# Cross-Kerr measurement of photon number

## The interaction

**Student:** A photodetector counts photons by absorbing them. How could a measurement give me the number and leave the photons in place?

**Lecturer:** Couple the signal to a second system, the meter, through an interaction that commutes with the signal's photon number and yet shifts a meter observable by an amount that depends on that number. If the signal's own Hamiltonian also conserves the number, we call the measurement quantum nondemolition, or QND.

We build such a coupling from two microwave modes, the signal $a_0$ and the probe $c_0$, and a transmon $b$. Our model takes the transmon as an oscillator with anharmonicity $A>0$ and the couplings in rotating-wave form:

$$
\frac{H}{\hbar}=\omega_s a_0^\dagger a_0+\omega_p c_0^\dagger c_0+\omega_q b^\dagger b-\frac{A}{2}b^\dagger b^\dagger bb+g_s(a_0^\dagger b+b^\dagger a_0)+g_p(c_0^\dagger b+b^\dagger c_0). \tag{1}
$$

The frequencies are angular, the couplings are real, and the model has no losses.

**Student:** That already violates your condition. The $g_s$ term moves photons out of the signal mode.

**Lecturer:** It does, so the photons we count will be those of a normal mode. The quadratic part of (1) is described by a real symmetric $3\times3$ matrix. An orthogonal transformation diagonalises it and preserves the Bose commutators. Call the new operators $a$, $c$ and $q$, for the signal-like, probe-like and transmon-like modes. Assume that the couplings are small compared with all differences between the three bare frequencies. First-order perturbation theory for the eigenvectors then gives

$$
b=u_q q+u_s a+u_p c,\qquad u_s=\frac{g_s}{\omega_s-\omega_q},\qquad u_p=\frac{g_p}{\omega_p-\omega_q},
$$

with $u_q=1$ to this order. Both microwave modes now take part in the quartic term.

**Student:** Then the quartic term mixes them, and it can change their photon numbers.

**Lecturer:** Here I need two more premises. The mode $q$ starts empty, and the quartic term is treated to first order. The second premise requires $A$ to be small compared with the detunings, and the matrix elements that connect different number states to be small compared with the energy differences of those states. The term then shifts each number state by its expectation value.

Take $n$ signal photons and $N$ probe photons. Since $q$ annihilates this state, $bb$ acts on it as $u_s^2a^2+2u_su_p\,ac+u_p^2c^2$. The three resulting states are orthogonal, so their squared norms add:

$$
\langle b^\dagger b^\dagger bb\rangle=u_s^4\,n(n-1)+4u_s^2u_p^2\,nN+u_p^4\,N(N-1).
$$

Write $\hat n=a^\dagger a$ and $\hat N=c^\dagger c$. In the frame rotating at the normal-mode frequencies,

$$
\frac{H_{\rm eff}}{\hbar}=-\chi\,\hat n\hat N-\frac{K_s}{2}\hat n(\hat n-1)-\frac{K_p}{2}\hat N(\hat N-1), \tag{2}
$$

$$
\chi=2Au_s^2u_p^2,\qquad K_s=Au_s^4,\qquad K_p=Au_p^4. \tag{3}
$$

The first term of (2) is the cross-Kerr interaction. The other two are self-Kerr terms.

**Student:** Which you will now drop.

**Lecturer:** I cannot, because (3) gives $\chi^2=4K_sK_p$. A nonzero cross-Kerr coefficient brings both self-Kerr terms with it, so we keep them.

## What is conserved

**Lecturer:** At time zero, prepare the probe in a coherent state of real amplitude $\sqrt{n_p}$, uncorrelated with the signal. The signal has a known mean photon number $n_s$ and a number variance $V$. After a time $t$, measure one quadrature of the probe by homodyne detection with unit efficiency. Preparation and readout are taken as instantaneous. The evolution between them is

$$
U=\exp\!\left\{i\left[k\,\hat n\hat N+\frac{\kappa_s}{2}\hat n(\hat n-1)+\frac{\kappa}{2}\hat N(\hat N-1)\right]\right\},
$$

where $k=\chi t$, $\kappa_s=K_st$ and $\kappa=K_pt$. Every function of $\hat n$ commutes with $U$. In particular

$$
U^\dagger\hat nU=\hat n, \tag{4}
$$

and the whole photon-number distribution of the signal is preserved.

**Student:** That covers the unitary part. The detection could still disturb the number.

**Lecturer:** The detection acts on the probe, so it commutes with $\hat n$ too. If the signal starts in $|n\rangle$, the state after $U$ is $|n\rangle$ times a probe state, and the signal stays in $|n\rangle$ whatever the reading. For a superposition, a reading reweights the probabilities of the different $n$ by Bayes' rule. Averaging over the readings restores the original distribution.

## The measurement error

**Student:** But $\hat N$ is conserved as well. If neither mode gains or loses a photon, where is the information?

**Lecturer:** In the phase of the probe. For any function $f$ we have $c\,f(\hat N)=f(\hat N+1)\,c$. Raising $N$ by one increases the bracket in the exponent of $U$ by $k\hat n+\kappa\hat N$, so

$$
U^\dagger cU=e^{i(k\hat n+\kappa\hat N)}\,c.
$$

Thus $k$ is the probe phase shift per signal photon. We absorb the known mean phase $kn_s+\kappa n_p$ into the phase of the local oscillator. With $\hat\nu=\hat n-n_s$, the output field is

$$
C=e^{i\hat\theta}c,\qquad \hat\theta=k\hat\nu+\kappa(\hat N-n_p). \tag{5}
$$

Now write $c=\sqrt{n_p}+d$ and define the quadratures

$$
X=d+d^\dagger,\qquad Y=-i(d-d^\dagger),\qquad [X,Y]=2i.
$$

The coherent state is the vacuum of $d$. Hence $X$ and $Y$ have zero mean, unit variance and zero symmetrised covariance. Also $\hat N-n_p=\sqrt{n_p}\,X+d^\dagger d$.

**Student:** Equation (5) is periodic in the phase. Two photon numbers for which $k(n-n')$ is a multiple of $2\pi$ leave the same probe state, and you cannot tell them apart.

**Lecturer:** Correct, and that sets the next premise. We work with a bright probe and a small phase excursion:

$$
n_p\gg1,\qquad \langle\hat\theta^2\rangle=k^2V+\kappa^2n_p\ll1. \tag{6}
$$

We also take $r=2\kappa n_p$ to be at most of order one. Expanding (5) to first order in the fluctuations $\hat\nu$ and $d$ gives

$$
C=\sqrt{n_p}+d+i\sqrt{n_p}\left(k\hat\nu+\kappa\sqrt{n_p}\,X\right).
$$

Form the output quadratures from $C-\sqrt{n_p}$ as we formed $X$ and $Y$ from $d$. The last term is $i$ times a Hermitian operator, so it enters $Y_{\rm out}$, with a factor 2, and cancels in $X_{\rm out}$:

$$
X_{\rm out}=X,\qquad Y_{\rm out}=Y+\Gamma\hat\nu+rX,\qquad \Gamma=2k\sqrt{n_p}.
$$

**Student:** There is the self-Kerr term. It feeds amplitude noise into the phase quadrature and raises the noise variance from 1 to $1+r^2$.

**Lecturer:** The same $X$ is present in $X_{\rm out}$, so we can subtract it. Take as the meter reading

$$
M=Y_{\rm out}-rX_{\rm out}=Y+\Gamma\hat\nu. \tag{7}
$$

**Student:** You can't measure both of those. They don't commute.

**Lecturer:** I measure one operator. With $\tan\vartheta=r$,

$$
M=\sqrt{1+r^2}\,\left(Y_{\rm out}\cos\vartheta-X_{\rm out}\sin\vartheta\right).
$$

This is a single quadrature times a known constant, and turning the local oscillator by $\vartheta$ selects it.

Now estimate the photon number by $n_s+M/\Gamma$. By (7), the estimate differs from $\hat n$ by $Y/\Gamma$, which has zero mean and is independent of the signal. Its standard deviation is the measurement error:

$$
\boxed{\;\delta n=\frac{1}{2k\sqrt{n_p}}\;} \tag{8}
$$

## The back-action

**Student:** So a brighter probe reduces the error, and the signal keeps its photons. What does the signal lose?

**Lecturer:** Phase coherence. The exponent $k\hat n\hat N$ is symmetric in the two modes, so each probe photon also turns the signal's phase by $k$.

**Student:** You haven't defined a phase operator, so I don't see what a phase uncertainty would mean.

**Lecturer:** We can define it through the state. Let $\rho'$ be the signal's density operator after evolution under its own self-Kerr term, which commutes with the rest of $U$ and acts whether or not the probe is excited. Averaging over all readings amounts to tracing out the probe. Do the trace in the number basis, where the probe's self-Kerr phase cancels between bra and ket:

$$
\rho_{\rm out}=\sum_{N=0}^\infty P_N\,e^{ikN\hat n}\rho'\,e^{-ikN\hat n},\qquad P_N=e^{-n_p}\frac{n_p^N}{N!}. \tag{9}
$$

The operator $e^{ikN\hat n}$ rotates the signal's amplitude through the angle $kN$. So (9) describes a rotation through a random angle, drawn with the Poisson probability $P_N$. The mean angle $kn_p$ is known and can be undone. We define the back-action as the standard deviation of the angle. The Poisson variance is $n_p$, so

$$
\boxed{\;\delta\phi=k\sqrt{n_p}\;} \tag{10}
$$

This step used no linearisation. The mean amplitude $\langle a\rangle$ is multiplied, relative to its value in $\rho'$, by

$$
\sum_N P_Ne^{ikN}=e^{-n_p}\sum_N\frac{(n_pe^{ik})^N}{N!}=\exp\!\left[n_p(e^{ik}-1)\right]. \tag{11}
$$

The modulus of this factor is $D=\exp[-n_p(1-\cos k)]$, which tends to $\exp(-\delta\phi^2/2)$ as $k\to0$ at fixed $\delta\phi$.

Multiplying (8) by (10) removes both the coupling and the probe strength:

$$
\boxed{\;\delta n\,\delta\phi=\tfrac12\;} \tag{12}
$$

**Student:** That came from a coherent probe. I'll squeeze $Y$ and beat it.

**Lecturer:** Let your probe have the same mean amplitude and standard deviations $\sigma_X$ and $\sigma_Y$, with fluctuations small enough for the same first-order expansion. Equation (7) gives $\delta n=\sigma_Y/\Gamma$. Equation (9) holds with your probe's number distribution, and $\hat N-n_p=\sqrt{n_p}\,X$ to first order, so $\delta\phi=k\sqrt{n_p}\,\sigma_X$. Robertson's uncertainty relation for $[X,Y]=2i$ says $\sigma_X\sigma_Y\ge1$. Therefore

$$
\delta n\,\delta\phi=\tfrac12\sigma_X\sigma_Y\ge\tfrac12.
$$

Squeezing $Y$ lowers the error and raises the back-action. The coherent probe already reaches the bound.

## Transfer coefficients and conditional variance

**Student:** A beam splitter also gives me some information and lets some signal through. How do I show that your scheme does better?

**Lecturer:** With three figures of merit. Return to the coherent probe, and let the signal be coherent too, so that $V=n_s$. Shift the mean signal number by a small amount $\epsilon$ while the local oscillator stays fixed. For any observable, define the signal-to-noise ratio as the squared shift of its mean divided by its variance. At the input this is $\epsilon^2/n_s$.

The signal transfer coefficient $T_s$ is the ratio for the outgoing photon number divided by the input ratio. The meter transfer coefficient $T_m$ is the ratio for $M$ divided by the input ratio.

By (4) the outgoing number has the same mean and variance as the incoming one, so $T_s=1$. By (7) the mean of $M$ shifts by $\Gamma\epsilon$. Since $Y$ and $\hat\nu$ are independent, their variances add:

$$
\operatorname{Var}M=1+\Gamma^2n_s=1+G,\qquad G=4k^2n_sn_p=\frac{n_s}{\delta n^2}.
$$

Dividing $\Gamma^2\epsilon^2/(1+G)$ by $\epsilon^2/n_s$ gives

$$
\boxed{\;T_s=1,\qquad T_m=\frac{G}{1+G},\qquad T_s+T_m=1+\frac{G}{1+G}>1\;} \tag{13}
$$

for every $G>0$ within the premises (6).

**Student:** Those describe what went in. I want to know how well the reading predicts the number that is left.

**Lecturer:** That is the third figure. The outgoing $\hat n$ and $M$ commute, so they have an ordinary joint distribution. Predict $\hat\nu$ by $\lambda M$. The variance of the residual is

$$
\operatorname{Var}(\hat\nu-\lambda M)=n_s-2\lambda\operatorname{Cov}(\hat\nu,M)+\lambda^2\operatorname{Var}M.
$$

It is smallest at $\lambda=\operatorname{Cov}(\hat\nu,M)/\operatorname{Var}M$. We define the conditional variance $W$ as this minimum divided by the Poisson variance of the outgoing signal, here $n_s$:

$$
W=1-\frac{\operatorname{Cov}(\hat\nu,M)^2}{n_s\operatorname{Var}M}. \tag{14}
$$

Equation (7) gives $\operatorname{Cov}(\hat\nu,M)=\Gamma n_s$, so the fraction is $G/(1+G)$ and

$$
\boxed{\;W=\frac{1}{1+G}<1\;} \tag{15}
$$

The conditional mean minimises the mean squared residual among all functions of $M$, the linear ones included. So the number variance of the state left behind, averaged over the readings, is at most $n_sW$, which is below the Poisson value.

**Student:** And my beam splitter?

**Lecturer:** Give it an intensity transmission $\eta$, vacuum at the unused input and an ideal counter at the reflected output. It turns the coherent signal into a product of two coherent states, with mean numbers $\eta n_s$ and $(1-\eta)n_s$. The transmitted mean shifts by $\eta\epsilon$ and its variance is $\eta n_s$, so $T_s=\eta$. Likewise $T_m=1-\eta$. The two counts are independent, so their covariance vanishes. The beam splitter therefore has $T_s+T_m=1$ and $W=1$, and the cross-Kerr measurement surpasses it on both counts.

## Checking the linearisation

**Student:** Equation (15) still rests on the expansion of $e^{i\hat\theta}$. Can we check it without expanding?

**Lecturer:** Yes, because (14) holds for the full operator (5). The sum in (11) gives the averages of $e^{ix\hat\nu}$ and $e^{ix(\hat N-n_p)}$ in the two coherent states as

$$
L_j(x)=\exp\!\left[n_j(e^{ix}-1-ix)\right],\qquad j=s,p.
$$

Moving $c$ through the exponential gives $C^2=e^{i\kappa}e^{2i\hat\theta}c^2$, and $c$ acting on the probe state gives $\sqrt{n_p}$. Hence

$$
\langle C\rangle=\sqrt{n_p}\,L_s(k)L_p(\kappa),\qquad \langle C^2\rangle=n_pe^{i\kappa}L_s(2k)L_p(2\kappa).
$$

Differentiating $L_s$ gives $\langle\hat\nu C\rangle=n_s(e^{ik}-1)\langle C\rangle$. Apart from a constant, $M=wC+w^*C^\dagger$ with $w=-(r+i)$. Using $\langle C^\dagger C\rangle=n_p$ and $[C,C^\dagger]=1$, we find

$$
\begin{aligned}
\operatorname{Cov}(\hat\nu,M)&=2\operatorname{Re}\!\left[w\,n_s(e^{ik}-1)\langle C\rangle\right],\\
\operatorname{Var}M&=2\operatorname{Re}\!\left[w^2\langle C^2\rangle\right]+(1+r^2)(2n_p+1)-4\left(\operatorname{Re}\!\left[w\langle C\rangle\right]\right)^2.
\end{aligned} \tag{16}
$$

Inserting these in (14) gives $W$ for the Hamiltonian (2) with no expansion in $\hat\theta$.

## A numerical illustration

**Student:** Then show me a circuit with $G$ above one and a phase excursion that is still small.

**Lecturer:** Take a model circuit in which all parameters are assumed. The transmon has $\omega_q/2\pi$ = 5 GHz and $A/2\pi$ = 200 MHz. The signal has $\omega_s/2\pi$ = 6.5 GHz and $g_s/2\pi$ = 150 MHz. The probe has $\omega_p/2\pi$ = 7.5 GHz and $g_p/2\pi$ = 25 MHz. The coherent states hold $n_s$ = 4 and $n_p$ = 400 photons on average, and they interact for $t$ = 10 μs.

Then $u_s$ = 0.10 and $u_p$ = 0.010. Equation (3) gives $\chi/2\pi$ = 400 Hz, $K_s/2\pi$ = 20 kHz and $K_p/2\pi$ = 2 Hz.

**Student:** Those are leading-order values. What does (1) itself give?

**Lecturer:** Let $E_{nN}$ be the eigenvalue of (1) that belongs to $n$ signal and $N$ probe photons, with $E_{00}=0$. The cross-Kerr coefficient is then $(E_{10}+E_{01}-E_{11})/\hbar$. Diagonalising the $3\times3$ block with one excitation and the $6\times6$ block with two gives $\chi/2\pi$ = 376 Hz, within a tenth of the leading-order value. The following results are those of the model (2) with the coefficients (3).

| Quantity | Value |
|---|---|
| Phase shift per signal photon, $k$ | 0.0251 rad |
| Probe self-Kerr parameter, $r$ | 0.101 |
| Phase excursion, $\langle\hat\theta^2\rangle^{1/2}$ | 0.0503 rad |
| Error, $\delta n$ | 0.995 photons |
| Back-action, $\delta\phi$ | 0.503 rad |
| Amplitude factor, $D$ | 0.881 |
| $G$ | 4.04 |
| $T_m$ | 0.802 |
| $T_s+T_m$ | 1.80 |
| $W$ from (15) | 0.1983 |
| $W$ from (14) and (16) | 0.1984 |

The two values of $W$ agree to better than one percent. The signal enters with a number spread of 2 photons, and the reading predicts the outgoing number with a root-mean-square residual of 0.891 photons. Its mean number, averaged over the readings, is still 4, and the measurement has added a random phase of standard deviation 0.503 rad, which is $1/(2\,\delta n)$.

The plot below shows both values of $W$ against the interaction time $t$ for the same circuit, with $n_s$ = 4 and $n_p$ = 400 held fixed. While the phase excursion is small, the two curves fall together from the beam-splitter value $W=1$ as $G$ grows in proportion to $t^2$. At longer times the premises (6) fail and the reading is no longer linear in $\hat n$, so the full result passes through a minimum and rises again, whereas (15) keeps falling.

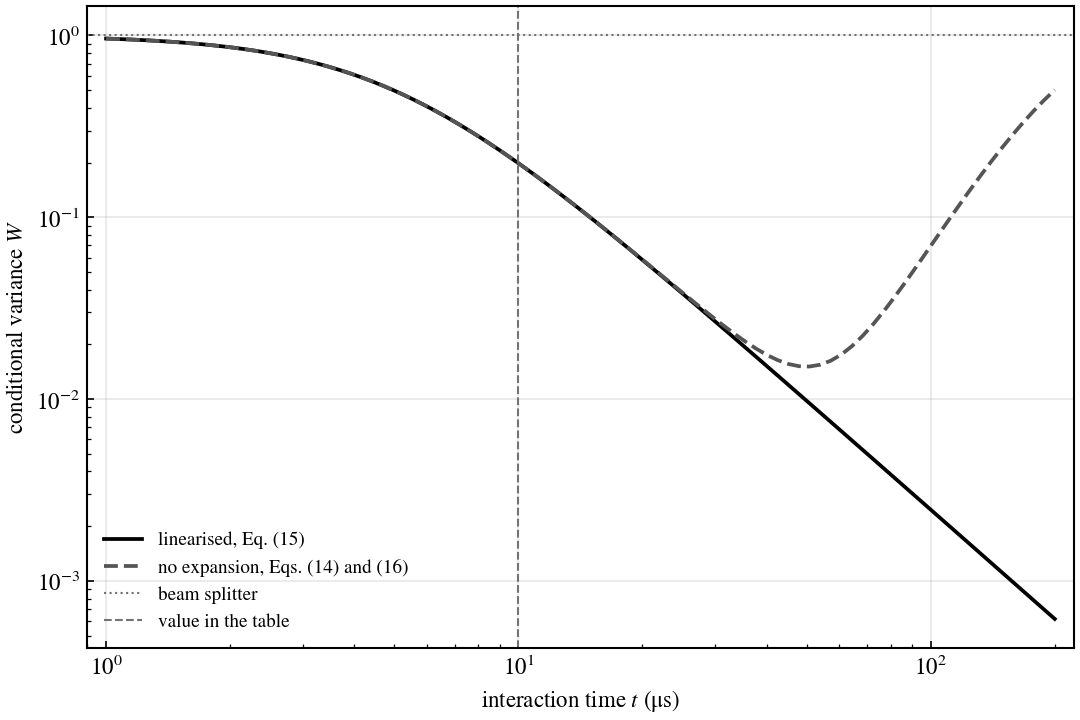

